# The Gaussian geminal integral over s functions

## Problem

Evaluate in closed form the two-electron integral of the correlation factor $e^{-g r_{12}^2}$, called a Gaussian geminal, over four s-type Gaussians on arbitrary centres. Find its behaviour for small and for large $g$. Apply the result to H⁻ described by a single diffuse s Gaussian.

## Premises and conventions

**P1. Units.** Lengths are in bohr and Gaussian exponents in bohr⁻². Bold letters are vectors in three dimensions, and every integral over a position vector extends over all space. The separation of the electrons is $r_{12}=|\mathbf r_1-\mathbf r_2|$.

**P2. Orbitals.** The four functions are real, unnormalised s Gaussians,

$$\varphi_a(\mathbf r)=e^{-a|\mathbf r-\mathbf A|^2},$$

and likewise $\varphi_b,\varphi_c,\varphi_d$ with centres $\mathbf B,\mathbf C,\mathbf D$. The exponents $a,b,c,d$ are positive. The centres are arbitrary and may coincide.

**P3. Geminal.** The exponent $g$ is real, with $g\ge 0$.

**P4. Notation.** The integral is written in charge-distribution (Mulliken) order, with the left pair belonging to electron 1 and the right pair to electron 2:

$$G(g)\equiv(ab|e^{-g r_{12}^2}|cd)=\iint \varphi_a(\mathbf r_1)\varphi_b(\mathbf r_1)\,e^{-g r_{12}^2}\,\varphi_c(\mathbf r_2)\varphi_d(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

**P5. Theorems used.** For $s>0$ the Gaussian integral is $\int_{-\infty}^{\infty}e^{-sx^2}dx=\sqrt{\pi/s}$. The integrand in P4 is positive and continuous, so by Tonelli's theorem the integrations may be carried out in any order.

## Solution

### Step 1. The integral of one Gaussian

Take an exponent $s>0$ and any centre $\mathbf X$. A shift of the origin to $\mathbf X$ has unit Jacobian. The shifted integrand is a product of three identical Cartesian factors, each of which gives $\sqrt{\pi/s}$ by P5. Hence

$$\int e^{-s|\mathbf r-\mathbf X|^2}\,d^3r=\left(\frac{\pi}{s}\right)^{3/2}. \tag{1}$$

### Step 2. The product of two Gaussians

Take exponents $s>0$ and $t\ge0$ with centres $\mathbf X$ and $\mathbf Y$, and define the weighted centre $\mathbf W=(s\mathbf X+t\mathbf Y)/(s+t)$. Expanding the squares and completing the square in $\mathbf r$ gives

$$\begin{aligned}s|\mathbf r-\mathbf X|^2+t|\mathbf r-\mathbf Y|^2&=(s+t)\,r^2-2\,\mathbf r\cdot(s\mathbf X+t\mathbf Y)+sX^2+tY^2\\&=(s+t)|\mathbf r-\mathbf W|^2+sX^2+tY^2-(s+t)W^2 .\end{aligned}$$

Put the last three terms over a common denominator. The terms $s^2X^2$ and $t^2Y^2$ cancel, leaving

$$\frac{(s+t)(sX^2+tY^2)-|s\mathbf X+t\mathbf Y|^2}{s+t}=\frac{st\,(X^2+Y^2-2\,\mathbf X\cdot\mathbf Y)}{s+t}=\frac{st}{s+t}|\mathbf X-\mathbf Y|^2 .$$

Changing the sign and exponentiating yields the Gaussian product rule,

$$e^{-s|\mathbf r-\mathbf X|^2}\,e^{-t|\mathbf r-\mathbf Y|^2}=\exp\!\left(-\frac{st}{s+t}|\mathbf X-\mathbf Y|^2\right)e^{-(s+t)|\mathbf r-\mathbf W|^2}. \tag{2}$$

The first factor on the right does not depend on $\mathbf r$, and the second is integrated by (1):

$$\int e^{-s|\mathbf r-\mathbf X|^2}\,e^{-t|\mathbf r-\mathbf Y|^2}\,d^3r=\left(\frac{\pi}{s+t}\right)^{3/2}\exp\!\left(-\frac{st}{s+t}|\mathbf X-\mathbf Y|^2\right). \tag{3}$$

### Step 3. Reduction from four centres to two

Apply (2) to the pair of each electron. With the definitions

$$p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p},\qquad K_{ab}=\exp\!\left(-\frac{ab}{p}|\mathbf A-\mathbf B|^2\right),$$

$$q=c+d,\qquad \mathbf Q=\frac{c\mathbf C+d\mathbf D}{q},\qquad K_{cd}=\exp\!\left(-\frac{cd}{q}|\mathbf C-\mathbf D|^2\right),$$

the two pair products become single Gaussians:

$$\varphi_a\varphi_b=K_{ab}\,e^{-p|\mathbf r_1-\mathbf P|^2},\qquad \varphi_c\varphi_d=K_{cd}\,e^{-q|\mathbf r_2-\mathbf Q|^2}. \tag{4}$$

Integrating each with (1) gives the two overlap integrals,

$$S_{ab}=K_{ab}\left(\frac{\pi}{p}\right)^{3/2},\qquad S_{cd}=K_{cd}\left(\frac{\pi}{q}\right)^{3/2}. \tag{5}$$

Insert (4) into the definition in P4. The constants come out of the integral, and P5 lets us integrate over electron 2 first. Thus $G=K_{ab}K_{cd}\,J$, where

$$J=\int e^{-p|\mathbf r_1-\mathbf P|^2}\left[\int e^{-q|\mathbf r_2-\mathbf Q|^2}\,e^{-g|\mathbf r_2-\mathbf r_1|^2}\,d^3r_2\right]d^3r_1 . \tag{6}$$

### Step 4. Integration over electron 2

At fixed $\mathbf r_1$ the geminal is an s Gaussian in $\mathbf r_2$, with exponent $g$ and centre $\mathbf r_1$. The bracket in (6) therefore has the form (3), with $s=q$, $\mathbf X=\mathbf Q$, $t=g$ and $\mathbf Y=\mathbf r_1$. The conditions $s>0$ and $t\ge0$ hold by P2 and P3, so

$$\int e^{-q|\mathbf r_2-\mathbf Q|^2}\,e^{-g|\mathbf r_2-\mathbf r_1|^2}\,d^3r_2=\left(\frac{\pi}{q+g}\right)^{3/2}e^{-\lambda|\mathbf r_1-\mathbf Q|^2},\qquad \lambda=\frac{qg}{q+g}. \tag{7}$$

As a function of $\mathbf r_1$ this is again an s Gaussian, centred at $\mathbf Q$, with exponent $\lambda\ge0$.

### Step 5. Integration over electron 1

Define the vector between the pair centres, $\mathbf R=\mathbf P-\mathbf Q$, and its length $R$. After (7) is inserted into (6), the remaining integral has the form (3) with $s=p$, $\mathbf X=\mathbf P$, $t=\lambda$ and $\mathbf Y=\mathbf Q$:

$$J=\left(\frac{\pi}{q+g}\right)^{3/2}\left(\frac{\pi}{p+\lambda}\right)^{3/2}\exp\!\left(-\frac{p\lambda}{p+\lambda}R^2\right). \tag{8}$$

The two denominators in the prefactor combine, because $(q+g)\lambda=qg$:

$$(q+g)(p+\lambda)=p(q+g)+qg=pq+g(p+q)\equiv\Delta . \tag{9}$$

Introduce the reduced exponent $\rho=pq/(p+q)$. Then $pq=(p+q)\rho$ and $\Delta=(p+q)(\rho+g)$. Multiplying the numerator and denominator of the coefficient of $R^2$ by $q+g$ gives

$$\frac{p\lambda}{p+\lambda}=\frac{pqg}{\Delta}=\frac{(p+q)\rho g}{(p+q)(\rho+g)}=\frac{\rho g}{\rho+g}. \tag{10}$$

Substituting (9) and (10) into (8) and restoring the two constants gives the result:

$$\boxed{(ab|e^{-g r_{12}^2}|cd)=K_{ab}K_{cd}\,\frac{\pi^3}{[pq+g(p+q)]^{3/2}}\,\exp\!\left(-\frac{\rho g}{\rho+g}R^2\right)} \tag{11}$$

It holds for s Gaussians with positive exponents on arbitrary centres and for every $g\ge0$. It is unchanged when the two functions of a pair are exchanged. It is also unchanged when the two pairs are exchanged, since $\Delta$, $\rho$ and $R$ are symmetric under that exchange.

For normalised orbitals, (1) with $s=2a$ gives the normalisation constant $N_a=(2a/\pi)^{3/4}$. The integral is linear in each orbital, so (11) is then multiplied by $N_aN_bN_cN_d$.

### Step 6. Check by integrating over both electrons at once

The integrand of $J$ factorises into $x$, $y$ and $z$ parts. Put the origin at $\mathbf Q$, so that $\mathbf P=\mathbf R$, and collect the two $x$ coordinates in the column $\xi=(x_1,x_2)^{\mathsf T}$. The $x$ part is $e^{-E}$, with

$$E=p(x_1-R_x)^2+qx_2^2+g(x_1-x_2)^2=\xi^{\mathsf T}M\xi-2v^{\mathsf T}\xi+pR_x^2,$$

$$M=\begin{pmatrix}p+g&-g\\-g&q+g\end{pmatrix},\qquad v=\begin{pmatrix}pR_x\\0\end{pmatrix}.$$

The determinant is $\det M=(p+g)(q+g)-g^2=\Delta$. Since $p+g>0$ and $\Delta>0$, the symmetric matrix $M$ is positive definite.

The shift $\xi=\eta+M^{-1}v$ removes the linear term and gives $E=\eta^{\mathsf T}M\eta+E_0$. The upper left element of $M^{-1}$ is $(q+g)/\Delta$, so the constant is

$$E_0=pR_x^2-v^{\mathsf T}M^{-1}v=pR_x^2\,\frac{\Delta-p(q+g)}{\Delta}=\frac{pqg}{\Delta}R_x^2 .$$

A rotation to the eigenvectors of $M$ splits the integral over $\eta$ into two Gaussian integrals whose exponents are the eigenvalues. The product of the eigenvalues is $\Delta$, so P5 gives

$$\iint e^{-E}\,dx_1\,dx_2=\frac{\pi}{\sqrt{\Delta}}\exp\!\left(-\frac{pqg}{\Delta}R_x^2\right).$$

Multiplying the three Cartesian factors and using $R_x^2+R_y^2+R_z^2=R^2$ gives $J=\pi^3\Delta^{-3/2}e^{-pqgR^2/\Delta}$. By (10) this agrees with (11).

### Step 7. The integral as an average over the electron separation

From (5), $S_{ab}S_{cd}=K_{ab}K_{cd}\,\pi^3(pq)^{-3/2}$. Also $pq/\Delta=\rho/(\rho+g)$. Hence (11) can be written

$$G(g)=S_{ab}S_{cd}\left(\frac{\rho}{\rho+g}\right)^{3/2}\exp\!\left(-\frac{\rho g}{\rho+g}R^2\right). \tag{12}$$

To interpret this form, replace $\mathbf r_1$ in (6) by the separation vector $\mathbf u=\mathbf r_1-\mathbf r_2$, a change of variable with unit Jacobian. At fixed $\mathbf u$ the geminal is a constant. The Gaussian of electron 1, regarded as a function of $\mathbf r_2$, is centred at $\mathbf P-\mathbf u$, so (3) gives

$$\int e^{-p|\mathbf r_2+\mathbf u-\mathbf P|^2}\,e^{-q|\mathbf r_2-\mathbf Q|^2}\,d^3r_2=\left(\frac{\pi}{p+q}\right)^{3/2}e^{-\rho|\mathbf u-\mathbf R|^2}.$$

Since $K_{ab}K_{cd}\,[\pi/(p+q)]^{3/2}=S_{ab}S_{cd}\,(\rho/\pi)^{3/2}$, it follows that

$$G(g)=S_{ab}S_{cd}\int w(\mathbf u)\,e^{-gu^2}\,d^3u,\qquad w(\mathbf u)=\left(\frac{\rho}{\pi}\right)^{3/2}e^{-\rho|\mathbf u-\mathbf R|^2}. \tag{13}$$

The function $w$ is positive, and by (1) its integral is 1. It is the probability density of the separation vector when the two electrons are distributed independently according to the pair products (4), each scaled to unit integral. The ratio $G/(S_{ab}S_{cd})$ is the mean of the geminal over this density.

Equation (13) may be differentiated with respect to $g$ under the integral sign, because $u^2w(\mathbf u)$ is an integrable bound on the magnitude of the differentiated integrand for all $g\ge0$. The derivative brings down a factor $-r_{12}^2$. On the other hand, the logarithmic derivative of (12) follows from

$$\frac{d}{dg}\ln\left(\frac{\rho}{\rho+g}\right)^{3/2}=-\frac{3}{2(\rho+g)},\qquad \frac{d}{dg}\,\frac{\rho g}{\rho+g}=\frac{\rho^2}{(\rho+g)^2}.$$

Equating the two forms of the derivative gives a second integral:

$$(ab|r_{12}^2\,e^{-g r_{12}^2}|cd)=-\frac{dG}{dg}=G(g)\left[\frac{3}{2(\rho+g)}+\frac{\rho^2R^2}{(\rho+g)^2}\right]. \tag{14}$$

The right side is positive, so $G$ decreases strictly as $g$ increases.

### Step 8. The limit of small $g$

At $g=0$ the last two factors of (12) equal 1, and (12) is continuous there. Therefore

$$\lim_{g\to0}G(g)=S_{ab}S_{cd}. \tag{15}$$

This agrees with the definition in P4, where a geminal equal to 1 lets the double integral separate into two overlaps. The slope at $g=0$ is supplied by (14), so Taylor's theorem gives

$$G(g)=S_{ab}S_{cd}\left[1-g\left(\frac{3}{2\rho}+R^2\right)+O(g^2)\right].$$

By (13), the coefficient $3/(2\rho)+R^2$ is the mean of $u^2$ over $w$. Positivity and strict decrease give the bounds $0<G(g)<S_{ab}S_{cd}$ for every $g>0$.

### Step 9. The limit of large $g$

Define the four-orbital overlap, in which all four functions are taken at the same point. Equations (4) and (3) evaluate it:

$$S_{abcd}=\int\varphi_a\varphi_b\varphi_c\varphi_d\,d^3r=K_{ab}K_{cd}\left(\frac{\pi}{p+q}\right)^{3/2}e^{-\rho R^2}. \tag{16}$$

Divide (11) by $(\pi/g)^{3/2}S_{abcd}$. In the prefactor use $\Delta=(p+q)(\rho+g)$, and in the exponent use $\rho-\rho g/(\rho+g)=\rho^2/(\rho+g)$. For $g>0$ the quotient is

$$\frac{G(g)}{(\pi/g)^{3/2}S_{abcd}}=\left(1+\frac{\rho}{g}\right)^{-3/2}\exp\!\left(\frac{\rho^2R^2}{\rho+g}\right). \tag{17}$$

With the orbitals held fixed, both factors on the right tend to 1 as $g\to\infty$. Expanding them to first order in $1/g$ gives

$$G(g)=\left(\frac{\pi}{g}\right)^{3/2}S_{abcd}\left[1+\frac{\rho}{g}\left(\rho R^2-\frac32\right)+O(g^{-2})\right]. \tag{18}$$

Thus $G$ vanishes as $g^{-3/2}$ and is asymptotically equal to $(\pi/g)^{3/2}$ times the four-orbital overlap. It approaches this asymptote from below if $\rho R^2<3/2$ and from above if $\rho R^2>3/2$.

A bend from the plateau at 1 into a $g^{-3/2}$ decay marks the passage between the two limits when $G/(S_{ab}S_{cd})$ from (12) is plotted against $g/\rho$ on logarithmic axes. The curve for coincident pair centres, $\rho R^2=0$, stays below its asymptote $(\rho/g)^{3/2}e^{-\rho R^2}$, the leading term of (18). The curve for separated pair centres, $\rho R^2=4$, leaves the plateau earlier, crosses its own asymptote and approaches it from above.

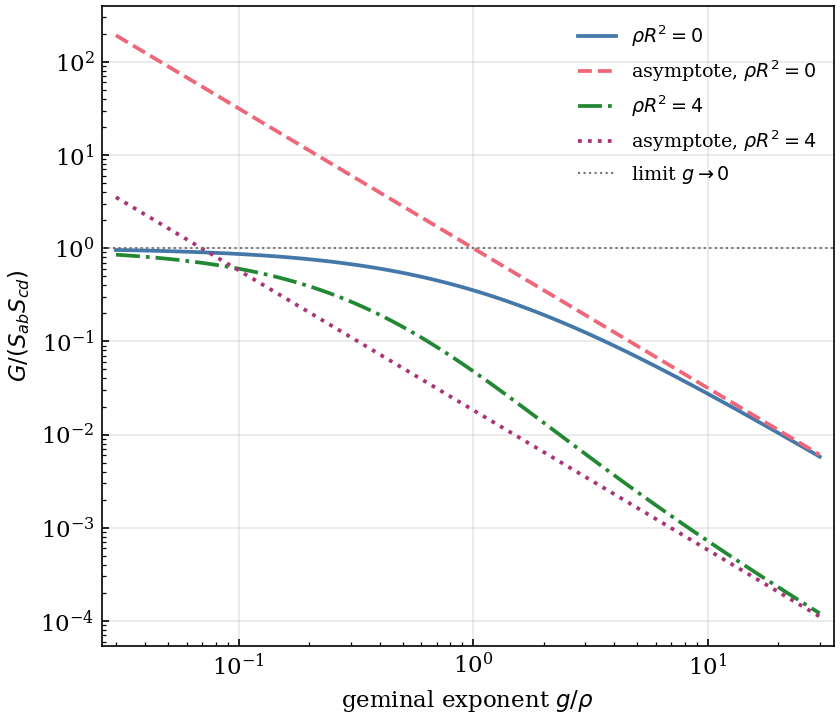

By (1), the scaled geminal $(g/\pi)^{3/2}e^{-gr_{12}^2}$ has unit integral over the separation vector. Equation (18) shows that its two-electron integral tends to $S_{abcd}$, which is the two-electron integral of $\delta(\mathbf r_1-\mathbf r_2)$.

## Numerical illustration: H⁻ with one diffuse s Gaussian

**Model.** Place the proton at the origin. Both electrons occupy the normalised orbital

$$\phi(\mathbf r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2},$$

with their spins coupled to a singlet, so that the spatial wavefunction is $\Phi=\phi(\mathbf r_1)\phi(\mathbf r_2)$. The orbital exponent is an assumed parameter, $\alpha$ = 0.1 bohr⁻², and the numbers below belong to this model. The geminal exponent is $g$ = 0.3 bohr⁻².

**The integral.** All four exponents equal $\alpha$ and all four centres coincide. Hence

$$p=q=2\alpha,\qquad \rho=\alpha,\qquad R=0,\qquad K_{ab}=K_{cd}=1,\qquad \Delta=4\alpha(\alpha+g).$$

Here $\Delta$ = 0.160 bohr⁻⁴, and (11) gives $G=\pi^3\Delta^{-3/2}$ = 484.5 bohr⁶ for the unnormalised functions. The four normalisation constants contribute $(2\alpha/\pi)^3$ = 2.580 × 10⁻⁴ bohr⁻⁶. The product of the two is the dimensionless expectation value

$$F(g)\equiv\langle\Phi|e^{-gr_{12}^2}|\Phi\rangle=\left(\frac{2\alpha}{\pi}\right)^3\frac{\pi^3}{[4\alpha(\alpha+g)]^{3/2}}=\left(\frac{\alpha}{\alpha+g}\right)^{3/2}. \tag{19}$$

Its value is **$F(g)$ = 0.125**.

**Comparison with the limits.** The orbital is normalised, so the small-$g$ limit (15) is 1. The normalised four-orbital overlap is $(\alpha/\pi)^{3/2}$ = 0.00568 bohr⁻³, which makes the large-$g$ asymptote $(\alpha/g)^{3/2}$ = 0.192. The value (19) lies below both. Its ratio to the asymptote is $(1+\alpha/g)^{-3/2}$ = 0.650, as (17) requires for $R=0$.

**Effect of the geminal as a correlation factor.** Multiply $\Phi$ by a factor that reduces its amplitude at small separations:

$$\Psi=\left(1-\kappa\,e^{-gr_{12}^2}\right)\Phi ,$$

with an assumed amplitude $\kappa$ = 0.5. The factor is symmetric in the two electrons, so $\Psi$ is again the spatial part of a singlet. Its square is $1-2\kappa e^{-gr_{12}^2}+\kappa^2e^{-2gr_{12}^2}$, so the norm and the mean square separation follow from (19) and (14) at the geminal exponents $0$, $g$ and $2g$. For this model (14) reads

$$T(g)\equiv\langle\Phi|r_{12}^2\,e^{-gr_{12}^2}|\Phi\rangle=\frac{3F(g)}{2(\alpha+g)} .$$

| Geminal exponent | $F$ | $T$ (bohr²) |
|---|---|---|
| $0$ | 1 | 15 |
| $g$ | 0.125 | 0.469 |
| $2g$ | 0.0540 | 0.116 |

Taking the three terms of the squared factor in turn gives

$$\mathcal N=\langle\Psi|\Psi\rangle=1-2\kappa F(g)+\kappa^2F(2g),\qquad \langle r_{12}^2\rangle_\Psi=\frac{T(0)-2\kappa T(g)+\kappa^2T(2g)}{\mathcal N}.$$

The norm is $\mathcal N$ = 0.8885 and the mean square separation is 16.4 bohr². The root-mean-square separation therefore rises from 3.87 bohr in $\Phi$ to 4.05 bohr in $\Psi$.

The correlation factor is constant at fixed $\mathbf u$, so the argument of Step 7 gives the density of the separation vector in $\Psi$ as $w(\mathbf u)\,(1-\kappa e^{-gu^2})^2/\mathcal N$. At coalescence, $\mathbf u=0$, the density is multiplied by $(1-\kappa)^2/\mathcal N$ = 0.281. It falls from 0.00568 bohr⁻³ in $\Phi$ to 0.00160 bohr⁻³ in $\Psi$.